# Y-function: how the line responds when the device changes

The Y-function of a transistor is $Y = I_d/\sqrt{g_m}$, with $g_m = \partial I_d/\partial V_{gs}$ taken at fixed drain voltage. In the linear region, with a constant series resistance and a mobility that falls with gate voltage to first order, $Y$ is a straight line in $V_{gs}$. Its slope and intercept give the gain factor $\beta$ and the threshold $V_{th}$, and neither reading contains the series resistance or the mobility degradation.

This page derives the line for a junctioned silicon nanowire transistor, then asks how it responds to five changes.

## The model device

The device is an n-channel wire with n-type source and drain and a gate all around. Voltages are measured from the external source terminal, and $I_d$ is positive into the drain.

| Quantity | Value | Status |
|---|---|---|
| wire radius $r$ | 5 nm | given |
| gate oxide thickness $t$ | 2 nm | given |
| gate length $L$ | 100 nm | given |
| gate voltage $V_{gs}$ | 1.0 V | given |
| drain voltage $V_{ds}$ | 20 mV | given |
| oxide permittivity $\varepsilon_{ox}$ (relative) | 3.9 | assumed |
| low-field mobility $\mu_0$ | 200 cm²/(V s) | assumed |
| threshold $V_{th}$ | 0.3 V | assumed |
| mobility degradation $\theta_0$ | 0.3 V⁻¹ | assumed |
| total series resistance $R_{sd}$ | 4000 Ω | assumed |

All results below are therefore results for this model device.

The inversion charge is placed at the wire surface, so the gate capacitance per length is that of a coaxial cylinder:

$$C' = \frac{2\pi\varepsilon_0\varepsilon_{ox}}{\ln(1+t/r)}, \qquad \beta = \frac{\mu_0 C'}{L}.$$

This gives $C'$ = 645 pF/m and $\beta$ = 129 µA/V².

## Deriving the line

**Channel.** Let $V'_{gs}$ and $v$ be the gate and drain voltages measured from the inner end of the source resistance, with $v$ taken across the channel alone. At channel potential $V$ the mobile charge per length has magnitude $C'(V'_{gs}-V_{th}-V)$. Integrating from source to drain gives

$$\int_0^v (V'_{gs}-V_{th}-V)\,dV = u\,v, \qquad u = V'_{gs}-V_{th}-\frac{v}{2}.$$

Take the mobility as uniform along the channel and equal to $\mu_0/(1+\theta_0 u)$. Then

$$I_d = \frac{\beta u v}{1+\theta_0 u}.$$

**Series resistance.** Split $R_{sd}$ equally between source and drain. Then $V'_{gs}=V_{gs}-I_dR_{sd}/2$ and $v=V_{ds}-I_dR_{sd}$. The two resistive drops cancel in $u$:

$$u = V_{gs}-V_{th}-\frac{V_{ds}}{2}.$$

The overdrive $u$ is thus fixed by the terminal voltages, and here $u$ = 0.690 V. Inserting $v$ and solving for the current gives

$$I_d = \frac{\beta V_{ds}u}{1+\theta u}, \qquad \theta = \theta_0+\beta R_{sd}.$$

**Total resistance.** Dividing $V_{ds}$ by this current separates three terms:

$$R_{tot} = \frac{V_{ds}}{I_d} = \frac{1}{\beta u}+\frac{\theta_0}{\beta}+R_{sd}.$$

The last two terms do not depend on the gate voltage. Since $I_d=V_{ds}/R_{tot}$ at fixed $V_{ds}$,

$$g_m = -\frac{V_{ds}}{R_{tot}^2}\frac{\partial R_{tot}}{\partial V_{gs}}
\quad\Rightarrow\quad
Y^2 = \frac{I_d^2}{g_m} = \frac{V_{ds}}{-\,\partial R_{tot}/\partial V_{gs}}.$$

With $\partial R_{tot}/\partial V_{gs} = -1/(\beta u^2)$ this becomes

$$\boxed{\,Y = \sqrt{\beta V_{ds}}\,\left(V_{gs}-V_{th}-\frac{V_{ds}}{2}\right)}$$

**Reading the line.** If the slope is $s$ and the line crosses zero at $V_0$, then

$$\beta = \frac{s^2}{V_{ds}}, \qquad V_{th} = V_0-\frac{V_{ds}}{2}, \qquad \theta = \frac{\beta V_{ds}}{I_d}-\frac{1}{u}.$$

The last formula gives the sum $\theta_0+\beta R_{sd}$, not its two parts.

At the starting point $I_d$ = 1.14 µA, $g_m$ = 1.06 µA/V, $R_{tot}$ = 1.76 × 10⁴ Ω and $\theta$ = 0.816 V⁻¹.

## The question

Starting each time from the device above, change one thing:

1. $R_{sd}$ is doubled.
2. $L$ is doubled.
3. $V_{ds}$ is doubled.
4. The series resistance gains a part that the gate controls.
5. The mobility gains a second-order degradation term.

What happens to the current, and what happens to the $\beta$ and $V_{th}$ read from the line? Every parameter not named stays fixed.

For each change, ask first: **what does it do to the rate at which $R_{tot}$ falls with gate voltage?** That rate and $V_{ds}$ determine $Y$.

## Change 1: double the series resistance

**Reasoning.** The added resistance is constant in $V_{gs}$. It lowers the current but leaves $\partial R_{tot}/\partial V_{gs}$ alone, so the line must not move. The current drops by the factor

$$f = \frac{R_{tot}}{R_{tot}+R_{sd}}.$$

Because $g_m$ contains $1/R_{tot}^2$, it drops by $f^2$. The ratio $f/\sqrt{f^2}=1$ is the cancellation.

**Calculation.** The new $\theta$ is 1.33 V⁻¹. The current falls by 18.5 % and the transconductance by 33.7 %. Slope and intercept of $Y$ are unchanged.

An increase of $\theta_0$ works the same way, since it enlarges the constant term $\theta_0/\beta$.

## Change 2: double the gate length

**Reasoning.** Doubling $L$ halves $\beta$. The gate-dependent term $1/(\beta u)$ doubles, so $R_{tot}$ falls twice as fast with gate voltage and $Y^2$ is halved. The slope drops by $\sqrt2$, while the intercept stays.

The current falls too, but not to half. The channel terms $1/(\beta u)$ and $\theta_0/\beta$ double, whereas $R_{sd}$ does not:

$$\frac{I_d(2L)}{I_d(L)} = \frac{R_{tot}}{2R_{tot}-R_{sd}} > \frac12.$$

**Calculation.** The line now gives $\beta$ = 64.5 µA/V². The current becomes 0.643 µA, which is 0.564 times its starting value.

This change also separates the two parts of $\theta$. With equal $\theta_0$ and $R_{sd}$ in both devices,

$$R_{sd} = \frac{\theta(L)-\theta(2L)}{\beta(L)-\beta(2L)}.$$

The values of $\theta$ are 0.816 and 0.558 V⁻¹, and the quotient returns 4000 Ω, the resistance put into the model.

## Change 3: double the drain voltage

**Reasoning.** The slope contains $\sqrt{V_{ds}}$, so it rises by $\sqrt2$. The crossing point contains $V_{ds}/2$, so it moves to higher gate voltage by half the added drain voltage. At fixed $V_{gs}$ the overdrive $u$ shrinks by the same amount, and the current must therefore rise by slightly less than a factor of two.

**Calculation.** The crossing point moves from 0.310 V to 0.320 V. The current rises by a factor of 1.981.

After division of $s^2$ by the new $V_{ds}$ and subtraction of the new $V_{ds}/2$, the same $\beta$ and $V_{th}$ come out. Taking the crossing point itself as the threshold would turn the change of drain voltage into an apparent threshold shift of 10 mV.

## Change 4: let the gate control part of the resistance

Replace $R_{sd}$ by $R_{sd}+R_1/u$, still split equally between source and drain. The assumed coefficient is $R_1$ = 500 Ω V, which adds 725 Ω at the chosen gate voltage.

**Reasoning.** The new term has the same dependence on $u$ as the channel term $1/(\beta u)$. The Y-function cannot tell them apart:

$$\frac{1}{\beta u}+\frac{R_1}{u} = \frac{1}{\beta_Y u}, \qquad \frac{1}{\beta_Y} = \frac1\beta+R_1.$$

The line stays straight and its intercept stays put, but its slope drops. The extracted gain factor is too low:

$$\beta_Y = \frac{\beta}{1+\beta R_1}.$$

**Calculation.** The line gives $\beta_Y$ = 121 µA/V², which is 6.06 % below the true $\beta$. The current falls by 3.96 %. A mobility calculated from $\beta_Y L/C'$ inherits the full error of $\beta_Y$.

A straight Y-line thus does not prove that the series resistance is constant. A second gate length does reveal $R_1$, if $R_1$ is equal in both devices:

$$R_1 = \frac{2}{\beta_Y(L)}-\frac{1}{\beta_Y(2L)}.$$

## Change 5: add second-order mobility degradation

Replace the mobility by $\mu_0/(1+\theta_0u+\kappa u^2)$, with an assumed $\kappa$ = 0.05 V⁻².

**Reasoning.** The total resistance gains a term $\kappa u/\beta$, which *rises* with gate voltage. The current goes down. Yet $R_{tot}$ now falls more slowly with $V_{gs}$, so $Y$ goes **up**. Stronger degradation looks like a better channel.

**Calculation.** Differentiating the resistance gives

$$-\frac{\partial R_{tot}}{\partial V_{gs}} = \frac{1-\kappa u^2}{\beta u^2}
\quad\Rightarrow\quad
Y = \frac{\sqrt{\beta V_{ds}}\,u}{\sqrt{1-\kappa u^2}}, \qquad \kappa u^2<1.$$

The line has become a curve that steepens with gate voltage. Its local slope is

$$\frac{\partial Y}{\partial V_{gs}} = \frac{\sqrt{\beta V_{ds}}}{(1-\kappa u^2)^{3/2}}.$$

Suppose you draw the tangent at overdrive $u$ and read it as if it were the Y-line. The apparent values are

$$\beta_{tan} = \frac{\beta}{(1-\kappa u^2)^3}, \qquad V_{th,tan} = V_{th}+\kappa u^3.$$

At the chosen gate voltage the current falls by 1.50 %, while $Y$ rises by 1.21 %. The tangent overstates $\beta$ by 7.50 % and the threshold by 16.4 mV. Both errors shrink when the tangent is drawn at smaller $u$, within the strong-inversion range assumed for the charge.

The gain factor read from the tangent climbs away from the true $\beta$ as the gate voltage rises, whereas the reading from change 4 stays too low by the same amount throughout. Both readings are plotted against $V_{gs}$ for $L$ = 100 nm and $V_{ds}$ = 20 mV, with either $\kappa$ = 0.05 V⁻² or $R_1$ = 500 Ω V added to the starting device.

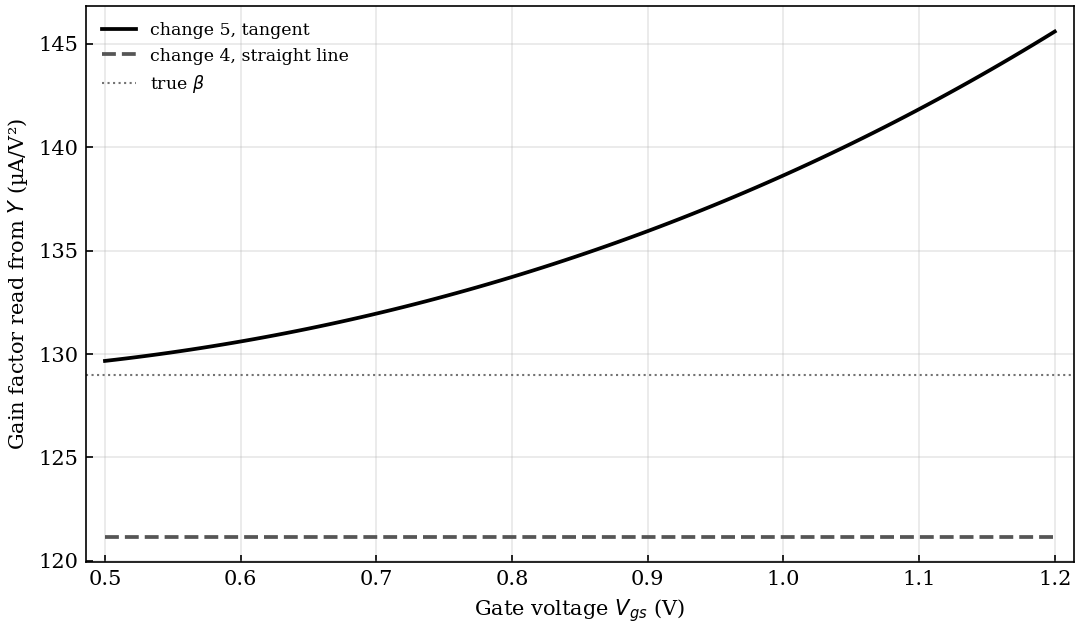

## Answers side by side

The last two columns give what is read from the line, including the correction by $V_{ds}/2$. The entries for change 5 refer to the tangent at $V_{gs}$ = 1.0 V.

| Change | Current | $\beta$ read | $V_{th}$ read |
|---|---|---|---|
| 1. $R_{sd}$ doubled | −18.5 % | unchanged | unchanged |
| 2. $L$ doubled | −43.6 % | halved, as is the true $\beta$ | unchanged |
| 3. $V_{ds}$ doubled | +98.1 % | unchanged | unchanged |
| 4. $R_1/u$ added | −3.96 % | −6.06 % (error) | unchanged |
| 5. $\kappa u^2$ added | −1.50 % | +7.50 % (error) | +16.4 mV (error) |

Constant resistance cancels because differentiation removes it. A resistance proportional to $1/u$ is counted as channel resistance, and one that grows in proportion to $u$ bends the line upward.